\section*{Order of the bias of the zero-variance zero-bias estimator}

\subsection*{Statement}
Let $H=-\frac12\,d^2/dx^2+V(x)$, in dimensionless units, have the normalised ground state $\psi_0$ with energy $E_0$, in which $O(x)$ has the mean $O_0$. Put $K=H-E_0$ and $A=O-O_0$. The response $\phi$ of the state to a perturbation $\lambda O$ solves $K\phi=-A\psi_0$. All functions are real and decay fast enough for the averages to exist and boundary terms to vanish.

For a trial function $\Psi_T>0$ and an auxiliary function $\psi_1$, the Assaraf--Caffarel estimator is
\begin{equation}\label{est}
\tilde O=O+\frac{(H-E_L)\psi_1}{\Psi_T}+2(E_L-E_V)\frac{\psi_1}{\Psi_T},
\end{equation}
where $E_L=H\Psi_T/\Psi_T$ and $E_V=\langle E_L\rangle_T$. The averages $\langle\cdot\rangle_T$ and $\langle\cdot\rangle_0$ have weights $\Psi_T^2$ and $\psi_0^2$.

The second term has zero mean, and $M=\langle\tilde O\rangle_T$ is the derivative at $\lambda=0$ of the variational energy of $\Psi_T+\lambda\psi_1$ under $H+\lambda O$. Bias and variance are of second order in the errors $u=\Psi_T-\psi_0$ and $v=\psi_1-\phi$ \emph{jointly}. At fixed $v$, the bias has a term linear in $u$; the attempt below is wrong because it omits that term.

\subsection*{Model}
Take $O=x$ and the anharmonic oscillator
\begin{equation}
V=\tfrac12(W'^2-W''),\qquad W=\tfrac12x^2+\tfrac14gx^4-fx,
\end{equation}
with assumed parameters $g=1$ and $f=0.5$. Then $\psi_0\propto e^{-W}$ and $E_0=0$. The target is $m=\langle x\rangle_0$.

Choose $\Psi_T=\psi_0e^{\varepsilon x}$ and $\psi_1=Q(x)\Psi_T$, and put $D=W'-\varepsilon$. Integration by parts gives $\langle DF\rangle_T=\frac12\langle F'\rangle_T$ for a function $F$. Since $E_L=\varepsilon D+\varepsilon^2/2$, we have $E_V=\varepsilon^2/2$ and
\begin{equation}\label{model}
\tilde O=x-\tfrac12Q''+Q'D+2\varepsilon QD,\qquad
M(\varepsilon)=\langle x\rangle_T+\varepsilon\langle Q'\rangle_T .
\end{equation}
All numbers below are quadratures for this model.

\subsection*{A wrong attempt}
\emph{Step 1.} Use a cusp-type $\psi_1$, meaning one fixed by a cancellation at a single point. With $Q=-x$, the first two terms of \eqref{est} sum to $f+\varepsilon-gx^3$, which has zero slope at the origin.

\emph{Step 2 (wrong).} ``The estimator has second-order bias, so $M(\varepsilon)=m+C\varepsilon^2+\dots$''

\emph{Step 3.} Eliminate $C$ between $\varepsilon=0.2$ and half that value:
\begin{equation}\label{wrong}
m_{\rm wrong}=\frac{4M(\varepsilon/2)-M(\varepsilon)}{3}=0.2525.
\end{equation}

\subsection*{The symptom}
\begin{center}
\begin{tabular}{cccc}
$\varepsilon$ & $M$ & $\mathrm{Var}_T\,\tilde O$ & $\mathrm{Var}_T\,E_L$\\ \hline
0.20 & 0.1882 & 0.897 & 0.0443\\
0.10 & 0.2364 & 0.522 & 0.0106\\
0.05 & 0.2599 & 0.392 & 0.0026
\end{tabular}
\end{center}
A quadratic law makes successive differences of $M$ shrink by a factor 4. The table gives 2.05, close to the factor 2 of a linear law. Moreover, as $\varepsilon\to0$ the variance of $E_L$ vanishes, while that of $\tilde O$ tends to $g^2\,\mathrm{Var}_0(x^3)=0.296$.

\subsection*{The faulty line}
Step 2 would follow from the statement if $v$ were of order $\varepsilon$, but the cancellation at one point does not ensure this. At $\varepsilon=0$,
\begin{equation}\label{res}
Kv=K(-x\psi_0)+A\psi_0=(f-m-gx^3)\psi_0\neq0 .
\end{equation}
Thus $v$ is of order one, and a product of $u$ and $v$ is of order $\varepsilon$.

\subsection*{Mended derivation}
Write $(a|b)=\int ab\,dx$ and $N=(\Psi_T|\Psi_T)$. The second term of \eqref{est} has the mean $[(\Psi_T|H\psi_1)-(\psi_1|H\Psi_T)]/N$, which is zero because $H$ is Hermitian. Hence
\begin{equation}
NM=(\Psi_T|O\Psi_T)+2(\psi_1|(H-E_V)\Psi_T).
\end{equation}
Differentiating the Rayleigh quotient of $\Psi_T+\lambda\psi_1$ under $H+\lambda O$ at $\lambda=0$ gives the same $M$.

Insert $\Psi_T=\psi_0+u$ and $\psi_1=\phi+v$. Because $K\psi_0=0$ and $K\phi=-A\psi_0$, the linear terms $2(u|A\psi_0)$ and $2(\phi|Ku)$ cancel, leaving
\begin{equation}\label{bias}
N(M-O_0)=2(v|Ku)+(u|Au)-2(E_V-E_0)(\psi_1|\Psi_T),
\end{equation}
with $E_V-E_0=(u|Ku)/N$. The same substitution in \eqref{est} gives
\begin{equation}
\tilde O-O_0=\frac{Kv+Au}{\Psi_T}
+\left[\frac{Ku}{\Psi_T}-2(E_V-E_0)\right]\frac{\psi_1}{\Psi_T}.
\end{equation}
Each term contains $u$ or $v$, so the variance is jointly of second order. This proves the statement.

For the cusp-type choice, $u=\varepsilon x\psi_0+\dots$, and $\langle W'\rangle_0=0$ gives $f-m=g\langle x^3\rangle_0$. Equations \eqref{res} and \eqref{bias} then yield
\begin{equation}\label{lin}
M(\varepsilon)=m+b\varepsilon+C\varepsilon^2+\dots,\qquad
b=-2g\,\mathrm{Cov}_0(x,x^3).
\end{equation}
For $g>0$ the slope $b$ is negative, since $x$ and $x^3$ increase together. Differentiating \eqref{model} gives the equivalent form $b=2\,\mathrm{Var}_0(x)-1$.

The choice $Q=\phi/\psi_0$ removes the linear term, because $v=\phi\,(e^{\varepsilon x}-1)$ is then of order $\varepsilon$. This $Q$ obeys
\begin{equation}
(\psi_0^2Q')'=2(x-m)\psi_0^2 .
\end{equation}
Multiplying by $e^{2\varepsilon x}$ and integrating by parts gives $\varepsilon\langle Q'\rangle_T=m-\langle x\rangle_T$. By \eqref{model}, $M=m$ throughout this trial family.

\subsection*{Size of the error}
The model has $m=0.2830$ and $b=-0.459$. At $\varepsilon=0.2$ the cusp-type estimator has the bias $-0.0949$, against $0.1051$ for the bare estimator $x$; both are of first order.

By \eqref{lin}, the extrapolation \eqref{wrong} retains the leading error $b\varepsilon/3=-0.0306$. Its full error is $-0.0306$, or 10.8\% of $m$. The extrapolation that matches \eqref{lin} uses the same two means and gives $2M(\varepsilon/2)-M(\varepsilon)=0.2846$, with an error of $0.0016$, which is of second order in $\varepsilon$.

The wrong extrapolation departs from the exact $m$ linearly in $\varepsilon$, with initial slope $b/3$, whereas $2M(\varepsilon/2)-M(\varepsilon)$ starts with zero slope and stays close to $m$. Both are plotted against $\varepsilon$ at $g=1$ and $f=0.5$, together with the cusp-type mean $M(\varepsilon)$, which closely follows its tangent $m+b\varepsilon$, and the bare mean $\langle x\rangle_T$, whose bias is of similar size and opposite sign.

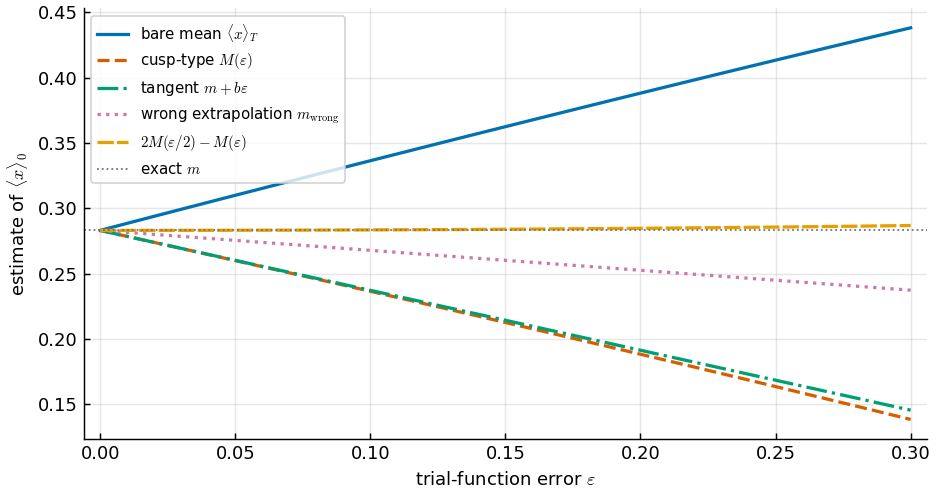

